# Orientation count and g-factor branches of a trigonal centre

## Problem

An iron–acceptor pair in silicon is modelled as follows. The host is a cubic crystal with cube axes $x,y,z$. The acceptor occupies a site of tetrahedral symmetry $T_d$, and the iron ion occupies one of four equivalent positions around it, in the directions

$$
\mathbf n_1=\frac{(1,1,1)}{\sqrt3},\quad
\mathbf n_2=\frac{(1,-1,-1)}{\sqrt3},\quad
\mathbf n_3=\frac{(-1,1,-1)}{\sqrt3},\quad
\mathbf n_4=\frac{(-1,-1,1)}{\sqrt3}.
$$

Each pair carries one Kramers doublet, described by an effective spin $\mathbf S=\boldsymbol\sigma/2$, where $\boldsymbol\sigma$ is the vector of Pauli matrices. In a static field $\mathbf B=B\,\mathbf b$, with $\mathbf b$ a unit vector, a pair of orientation $i$ has the Hamiltonian

$$
H_i=\mu_B\,\mathbf B\cdot\mathsf g_i\cdot\mathbf S,\qquad
\mathsf g_i=g_\perp\mathbb 1+(g_\parallel-g_\perp)\,\mathbf n_i\mathbf n_i^{\mathsf T}. \tag{1}
$$

Here $\mu_B$ is the Bohr magneton, and $g_\parallel$ and $g_\perp$ are positive and unequal. The pairs do not interact, carry no nuclear spins and keep their orientations during the measurement. Each orientation holds a quarter of the pairs. The model thus has eight states, in four blocks of two.

The spectrum is recorded by sweeping $B$ at the fixed frequency $\nu$ = 9.5 GHz. The *weight* of a line is the number of orientations that resonate in it. For numerical work take the assumed values $g_\parallel$ = 2.0 and $g_\perp$ = 4.0; all numerical results belong to this model.

- **(a)** Find the levels, the eigenstates and the resonance field of one pair.
- **(b)** Find the lines and their weights for $\mathbf B$ along [100], [111] and [110].
- **(c)** Follow the branches as $\mathbf B$ turns in the $(1\bar10)$ plane, and count the lines for an arbitrary direction.
- **(d)** Derive a sum rule, and recover $g_\parallel$ and $g_\perp$ from the line positions.
- **(e)** Relate the weights to the areas of the absorption lines.
- **(f)** Compare the model with the general statement for a trigonal Kramers doublet in a cubic crystal.

## Solution

### (a) One pair

Let $\theta$ be the angle between $\mathbf b$ and the pair axis $\mathbf n$. Choose local axes $X,Y,Z$ with $Z$ along $\mathbf n$ and with $\mathbf b=(\sin\theta,0,\cos\theta)$, and refer the spin components to the same axes. The tensor in (1) is then diagonal, with entries $g_\perp,g_\perp,g_\parallel$, and

$$
H=\frac{\mu_BB}{2}
\begin{pmatrix}
g_\parallel\cos\theta & g_\perp\sin\theta\\
g_\perp\sin\theta & -g_\parallel\cos\theta
\end{pmatrix}.
$$

The trace vanishes, so the characteristic equation is

$$
E^2-\left(\frac{\mu_BB}{2}\right)^2\left(g_\parallel^2\cos^2\theta+g_\perp^2\sin^2\theta\right)=0 .
$$

The two levels are therefore $E_\pm=\pm\tfrac12 g\mu_BB$, with

$$
\boxed{g^2=g_\parallel^2\cos^2\theta+g_\perp^2\sin^2\theta.} \tag{2}
$$

To find the eigenstates, define an angle $\chi$ by

$$
\cos\chi=\frac{g_\parallel\cos\theta}{g},\qquad \sin\chi=\frac{g_\perp\sin\theta}{g}.
$$

Then $H=\tfrac12 g\mu_BB\,(\sigma_Z\cos\chi+\sigma_X\sin\chi)$, and its eigenvectors are

$$
|+\rangle=\begin{pmatrix}\cos(\chi/2)\\ \sin(\chi/2)\end{pmatrix},\qquad
|-\rangle=\begin{pmatrix}-\sin(\chi/2)\\ \cos(\chi/2)\end{pmatrix}. \tag{3}
$$

The effective spin is quantised along the vector $\mathsf g\,\mathbf b$, whose length is $g$. The squares in (2) arise because this vector has the two perpendicular components $g_\parallel\cos\theta$ and $g_\perp\sin\theta$.

Resonance requires $E_+-E_-=h\nu$, with $h$ the Planck constant, so

$$
B_{\rm res}=\frac{B_0}{g},\qquad B_0=\frac{h\nu}{\mu_B}. \tag{4}
$$

At the given frequency $B_0$ = 678.8 mT. Since $g^2$ is a weighted mean of $g_\parallel^2$ and $g_\perp^2$, every line of the model lies between 169.7 mT and 339.4 mT.

With the anisotropy $\Delta=g_\parallel^2-g_\perp^2$, equation (2) becomes

$$
g^2=g_\perp^2+\Delta\cos^2\theta. \tag{5}
$$

Because $\Delta\neq0$, **two orientations share a line if and only if they have the same $\cos^2\theta$.** In particular, reversing a pair, $\mathbf n\to-\mathbf n$, leaves its line in place.

### (b) The three principal directions

Write $c_i=\cos\theta_i=\mathbf n_i\cdot\mathbf b$.

**Field along [100].** With $\mathbf b=(1,0,0)$ the four cosines are $(1,1,-1,-1)/\sqrt3$. All four squares equal $1/3$, so there is one line, of weight 4, at

$$
\bar g^{\,2}=\frac{g_\parallel^2+2g_\perp^2}{3}.
$$

**Field along [111].** With $\mathbf b=(1,1,1)/\sqrt3$ the cosines are $c_1=1$ and $c_2=c_3=c_4=-1/3$. Orientation 1 gives a line of weight 1 at $g_\parallel$. The other three give a line of weight 3 at

$$
g_t^2=\frac{g_\parallel^2+8g_\perp^2}{9}.
$$

**Field along [110].** With $\mathbf b=(1,1,0)/\sqrt2$ the cosines are $c_1=-c_4=\sqrt{2/3}$ and $c_2=c_3=0$. Orientations 2 and 3 give a line of weight 2 at $g_\perp$. Orientations 1 and 4 give a line of weight 2 at

$$
g_d^2=\frac{2g_\parallel^2+g_\perp^2}{3}.
$$

Inserting the assumed g values and using (4) gives the following lines.

| Field | Orientations | $\cos^2\theta$ | Acute angle to axis (degrees) | $g$ | $B_{\rm res}$ (mT) | Weight |
|---|---|---|---|---|---|---|
| [100] | 1, 2, 3, 4 | 1/3 | 54.7 | 3.464 | 195.9 | 4 |
| [111] | 1 | 1 | 0 | 2.000 | 339.4 | 1 |
| [111] | 2, 3, 4 | 1/9 | 70.5 | 3.830 | 177.2 | 3 |
| [110] | 1, 4 | 2/3 | 35.3 | 2.828 | 240.0 | 2 |
| [110] | 2, 3 | 0 | 90.0 | 4.000 | 169.7 | 2 |

**There is one line along [100], two lines with weights 1:3 along [111], and two lines with weights 1:1 along [110].**

### (c) Branches and the complete line count

Let $\varphi$ be the angle of the field from [001] in the $(1\bar10)$ plane:

$$
\mathbf b=\left(\frac{\sin\varphi}{\sqrt2},\ \frac{\sin\varphi}{\sqrt2},\ \cos\varphi\right),\qquad 0\le\varphi\le\frac\pi2 .
$$

The field starts along [001], which is equivalent to [100]. It passes [111] at $\varphi_0=\arccos(1/\sqrt3)$ and ends along [110]. The scalar products are

$$
c_1=\frac{\cos\varphi+\sqrt2\sin\varphi}{\sqrt3}=\cos(\varphi-\varphi_0),
$$

$$
c_4=\frac{\cos\varphi-\sqrt2\sin\varphi}{\sqrt3}=\cos(\varphi+\varphi_0),\qquad
c_2=c_3=-\frac{\cos\varphi}{\sqrt3}.
$$

Equation (5) then gives three branches, of weights 1, 1 and 2:

$$
\begin{aligned}
g_1^2&=g_\perp^2+\Delta\cos^2(\varphi-\varphi_0),\\
g_4^2&=g_\perp^2+\Delta\cos^2(\varphi+\varphi_0),\\
g_2^2=g_3^2&=g_\perp^2+\tfrac13\Delta\cos^2\varphi .
\end{aligned} \tag{6}
$$

| $\varphi$ (degrees) | $g_1$ | $g_4$ | $g_2=g_3$ |
|---|---|---|---|
| 0, along [001] | 3.464 | 3.464 | 3.464 |
| 15.0 | 2.984 | 3.816 | 3.503 |
| 30.0 | 2.470 | 3.987 | 3.606 |
| 45.0 | 2.084 | 3.957 | 3.742 |
| 54.7, along [111] | 2.000 | 3.830 | 3.830 |
| 60.0 | 2.025 | 3.728 | 3.873 |
| 75.0 | 2.332 | 3.331 | 3.966 |
| 90.0, along [110] | 2.828 | 2.828 | 4.000 |

Branch 1 reaches $g_\parallel$ at $\varphi=\varphi_0$. Branch 4 reaches $g_\perp$ at $\varphi=\pi/2-\varphi_0$, and the double branch reaches it at $\varphi=\pi/2$.

The g factor of each branch in (6) is plotted against $\varphi$ for $g_\parallel$ = 2.0 and $g_\perp$ = 4.0. The three branches start together at $\bar g$ = 3.464 along [001] and separate as the field turns. Branch 4 crosses the double branch along [111], at $\varphi_0$ = 54.7 degrees, to form the line of weight 3, and it meets branch 1 along [110], which leaves two lines of weight 2.

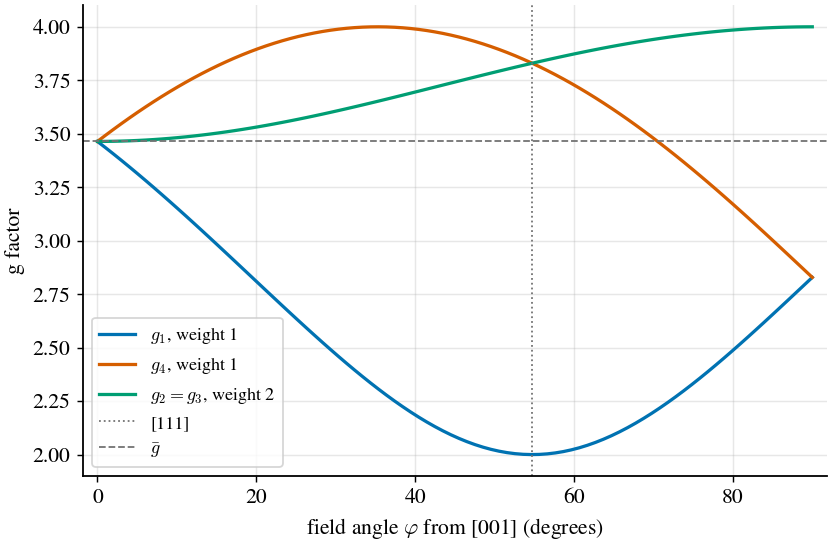

To locate every coincidence, take an arbitrary direction $\mathbf b=(b_x,b_y,b_z)$ and factorise the six differences $c_i^2-c_j^2=(c_i-c_j)(c_i+c_j)$:

$$
\begin{aligned}
c_1^2-c_2^2&=\tfrac43\,b_x(b_y+b_z), & c_3^2-c_4^2&=\tfrac43\,b_x(b_z-b_y),\\
c_1^2-c_3^2&=\tfrac43\,b_y(b_z+b_x), & c_2^2-c_4^2&=\tfrac43\,b_y(b_z-b_x),\\
c_1^2-c_4^2&=\tfrac43\,b_z(b_x+b_y), & c_2^2-c_3^2&=\tfrac43\,b_z(b_y-b_x).
\end{aligned} \tag{7}
$$

Each linear factor vanishes on one $\{100\}$ or one $\{110\}$ plane. A $\{100\}$ factor appears in two differences and joins the orientations two by two. A $\{110\}$ factor appears in one difference and joins two of the orientations. These nine planes intersect along the $\langle100\rangle$, $\langle111\rangle$ and $\langle110\rangle$ directions, so the following list is complete.

| Direction of the field | Lines | Weights |
|---|---|---|
| $\langle100\rangle$ | 1 | 4 |
| $\langle111\rangle$ | 2 | 1, 3 |
| $\langle110\rangle$ | 2 | 2, 2 |
| any other direction in a $\{100\}$ plane | 2 | 2, 2 |
| any other direction in a $\{110\}$ plane | 3 | 1, 1, 2 |
| outside all these planes | 4 | 1, 1, 1, 1 |

The direction [123] is an example of the last row. Its squared cosines are $6/7$, $8/21$, $2/21$ and $0$, and the four lines lie at 283.9, 200.8, 176.1 and 169.7 mT. For such a direction the number of lines equals the number of axes.

### (d) Sum rule and recovery of the principal values

Each matrix $\mathbf n_i\mathbf n_i^{\mathsf T}$ has diagonal entries $1/3$. Each off-diagonal entry is $+1/3$ for two orientations and $-1/3$ for the other two. Hence

$$
\sum_{i=1}^4\mathbf n_i\mathbf n_i^{\mathsf T}=\tfrac43\,\mathbb 1,\qquad \sum_{i=1}^4c_i^2=\tfrac43 .
$$

Summing (5) over the orientations gives, for every field direction,

$$
\frac14\sum_{i=1}^4g_i^2=g_\perp^2+\frac\Delta3=\bar g^{\,2}. \tag{8}
$$

In the model $\bar g^{\,2}$ = 12.00 and $\Delta$ = -12.00. Measured from this mean, the branches are $g_i^2=\bar g^{\,2}+\Delta\,(c_i^2-\tfrac13)$, and the lines of part (b) become

$$
\begin{aligned}
[110]:&\quad g_d^2=\bar g^{\,2}+\tfrac13\Delta, & g_\perp^2&=\bar g^{\,2}-\tfrac13\Delta,\\
[111]:&\quad g_\parallel^2=\bar g^{\,2}+\tfrac23\Delta, & g_t^2&=\bar g^{\,2}-\tfrac29\Delta .
\end{aligned} \tag{9}
$$

The [100] line fixes $\bar g$. The two [110] lines have equal weights and change places when $\Delta\to-\Delta$ at fixed $\bar g$, so their positions fix $|\Delta|$ and leave its sign open. A second centre with

$$
g_\parallel'^{\,2}=\frac{4g_\perp^2-g_\parallel^2}{3},\qquad
g_\perp'^{\,2}=\frac{2g_\parallel^2+g_\perp^2}{3}
$$

has the same $\bar g$ and the opposite $\Delta$, provided $g_\parallel<2g_\perp$. For the model these values are $g_\parallel'$ = 4.472 and $g_\perp'$ = 2.828, and they reproduce the [100] and [110] resonance fields of part (b).

The [111] spectrum separates the two centres. By (9), the line of weight 1 lies three times as far from $\bar g^{\,2}$, on the scale of $g^2$, as the line of weight 3. The positions therefore identify both lines. The line of weight 1 gives $g_\parallel$ directly, and the other then gives

$$
g_\perp^2=\frac{9g_t^2-g_\parallel^2}{8}.
$$

The model has its line of weight 1 at 339.4 mT, on the high-field side of its line of weight 3. The second centre has it at 151.8 mT, on the low-field side of a line of weight 3 at 222.2 mT.

### (e) Weights and line areas

Add a linearly polarised microwave field $B_m\,\mathbf e\cos(2\pi\nu t)$ with the unit vector $\mathbf e$ perpendicular to $\mathbf b$. Assume that Fermi's golden rule applies, that each doublet stays in thermal equilibrium at a temperature $T$, and that each line can be treated as a delta function in energy. The perturbation is

$$
V(t)=\tfrac12\mu_BB_m\cos(2\pi\nu t)\,(\mathsf g\,\mathbf e)\cdot\boldsymbol\sigma .
$$

Let $\psi$ be the angle by which $\mathbf e$ is turned about $\mathbf b$ out of the plane containing $\mathbf b$ and $\mathbf n$. In the local axes of part (a),

$$
\mathsf g\,\mathbf e=\left(g_\perp\cos\psi\cos\theta,\ \ g_\perp\sin\psi,\ \ -g_\parallel\cos\psi\sin\theta\right).
$$

The states (3) give $\langle+|\sigma_X|-\rangle=\cos\chi$, $\langle+|\sigma_Y|-\rangle=-i$ and $\langle+|\sigma_Z|-\rangle=-\sin\chi$. Substituting the definition of $\chi$ yields

$$
\langle+|(\mathsf g\,\mathbf e)\cdot\boldsymbol\sigma|-\rangle=\frac{g_\parallel g_\perp}{g}\cos\psi-i\,g_\perp\sin\psi .
$$

The squared modulus of this element is

$$
g_m^2=g_\perp^2\left(\sin^2\psi+\frac{g_\parallel^2}{g^2}\cos^2\psi\right). \tag{10}
$$

The transition rate is proportional to $g_m^2\,\delta(g\mu_BB-h\nu)$, and integrating the delta function over $B$ gives $1/(g\mu_B)$. The population difference at resonance is $\tanh(h\nu/2k_BT)$, with $k_B$ the Boltzmann constant, and is the same for all lines. The area of a field-swept absorption line is therefore

$$
A\propto\sum_{i\ \text{in the line}}\frac{g_{m,i}^2}{g_i}. \tag{11}
$$

**Field along [111].** Orientation 1 has $g=g_\parallel$, so $g_m^2=g_\perp^2$ and $A_1\propto g_\perp^2/g_\parallel$. The three inclined axes have angles $\psi$ spaced by $2\pi/3$. For them $\sum\cos^2\psi=\sum\sin^2\psi=3/2$, whatever the direction of $\mathbf e$ in the plane normal to $\mathbf b$. It follows that

$$
\frac{A_{234}}{A_1}=\frac32\,\frac{g_\parallel}{g_t}\left(1+\frac{g_\parallel^2}{g_t^2}\right). \tag{12}
$$

In the model this ratio is 0.997. The two areas are nearly equal although the weights are 1:3.

**Field along [110], with $\mathbf e$ along $[1\bar10]$.** For orientations 1 and 4, $\mathbf e$ is normal to the plane of $\mathbf b$ and $\mathbf n$, so $g_m^2=g_\perp^2$ and $A_{14}\propto2g_\perp^2/g_d$. Orientations 2 and 3 are perpendicular to $\mathbf b$ and have $\cos^2\psi=(\mathbf e\cdot\mathbf n)^2=2/3$. Equation (10) gives $g_m^2=g_d^2$ for them, so $A_{23}\propto2g_d^2/g_\perp$ and

$$
\frac{A_{14}}{A_{23}}=\left(\frac{g_\perp}{g_d}\right)^3. \tag{13}
$$

In the model this ratio is 2.83. As $g_\parallel\to g_\perp$, the ratios (12) and (13) tend to 3 and 1. The ratios 1:3 and 1:1 thus count pairs, and they are recovered from the areas by dividing each area by the mean of $g_m^2/g$ over the orientations in that line.

### (f) Comparison with the general statement

**Form of the g factor.** Consider any centre with a threefold axis and a Kramers doublet separated from its other levels, and work to first order in $B$. In a basis of two time-reversed partners, time reversal changes the sign of all three Pauli matrices and leaves the unit matrix unchanged. The magnetic moment is Hermitian and odd under time reversal, so its projection on the doublet contains no multiple of the unit matrix. The projected Zeeman term is therefore

$$
H=\frac{\mu_B}{2}\sum_{j,k}B_j\,\gamma_{jk}\,\sigma_k ,
$$

with a real $3\times3$ matrix $\gamma$. The square of $H$ is a multiple of the unit matrix, and the splitting is $g\mu_BB$ with

$$
g^2=\mathbf b\cdot\mathsf G\cdot\mathbf b,\qquad \mathsf G=\gamma\gamma^{\mathsf T}.
$$

The splitting is unchanged when the field is rotated by $2\pi/3$ about the threefold axis $Z$, so the symmetric tensor $\mathsf G$ is invariant under that rotation. The rotation turns the pair of components $(G_{XZ},G_{YZ})$ by $2\pi/3$ and the pair $(G_{XX}-G_{YY},\,2G_{XY})$ by $4\pi/3$. A two-component vector that is invariant under either turn must vanish. Thus $\mathsf G$ is diagonal with $G_{XX}=G_{YY}$. Naming these entries $g_\perp^2$, and $G_{ZZ}=g_\parallel^2$, gives equation (2).

**An example of the projection.** Take a spin $J=3/2$ with

$$
H=D\left[(\mathbf n\cdot\mathbf J)^2-\tfrac54\right]+g_0\mu_B\,\mathbf B\cdot\mathbf J,\qquad D>0 .
$$

At zero field the doublet with $J_Z=\pm\tfrac12$ lies $2D$ below the doublet with $J_Z=\pm\tfrac32$. Within the lower doublet $J_Z$ acts as $\sigma_Z/2$, while $J_X$ and $J_Y$ act as $\sigma_X$ and $\sigma_Y$. To first order in $\mu_BB/D$ this is the Hamiltonian (1) with $g_\parallel=g_0$ and $g_\perp=2g_0$. An assumed $g_0$ = 2.0 gives the principal values used above.

**Number of orientations.** The number of equivalent orientations is the order of the site group divided by the order of the subgroup that leaves the centre unchanged. For a $C_{3v}$ pair on a $T_d$ site it is $24/6=4$. A cubic crystal has four threefold axes, and $\mathsf G$ is fixed by the axis and the two principal values. Further equivalent copies of the centre, such as reversed pairs, therefore add no lines at first order in $B$.

**Coincidences.** A rotation of the site group, applied to both the pair and the field, leaves the energy levels unchanged. Time reversal makes the levels in $\mathbf B$ and $-\mathbf B$ equal. Orientations connected by a rotation that sends $\mathbf b$ to $\pm\mathbf b$ therefore have the same levels, for any spin and any field strength.

- For [100], the twofold rotations about $x$, $y$ and $z$ each send $\mathbf b$ to $\pm\mathbf b$. They carry $\mathbf n_1$ into $\mathbf n_2$, $\mathbf n_3$ and $\mathbf n_4$, which gives one class of four.
- For [111], the threefold rotation about $\mathbf b$ fixes $\mathbf n_1$ and permutes the other three axes, which gives classes of one and three.
- For [110], the twofold rotation about $z$ reverses $\mathbf b$. It exchanges $\mathbf n_1$ with $\mathbf n_4$ and $\mathbf n_2$ with $\mathbf n_3$, which gives two classes of two.

These are the classes found in part (b). Symmetry makes the members of a class coincide, equation (5) with $g_\parallel\neq g_\perp$ separates different classes, and equal population turns the class sizes into the population ratios 1:3 and 1:1. The branches (6), the line count from (7) and the sum rule (8) therefore hold for every isolated trigonal Kramers doublet with positive, unequal principal values in a cubic crystal, to first order in $B$. The assumed g values and the frequency set the resonance fields, and the g values with the microwave polarisation set the area ratios.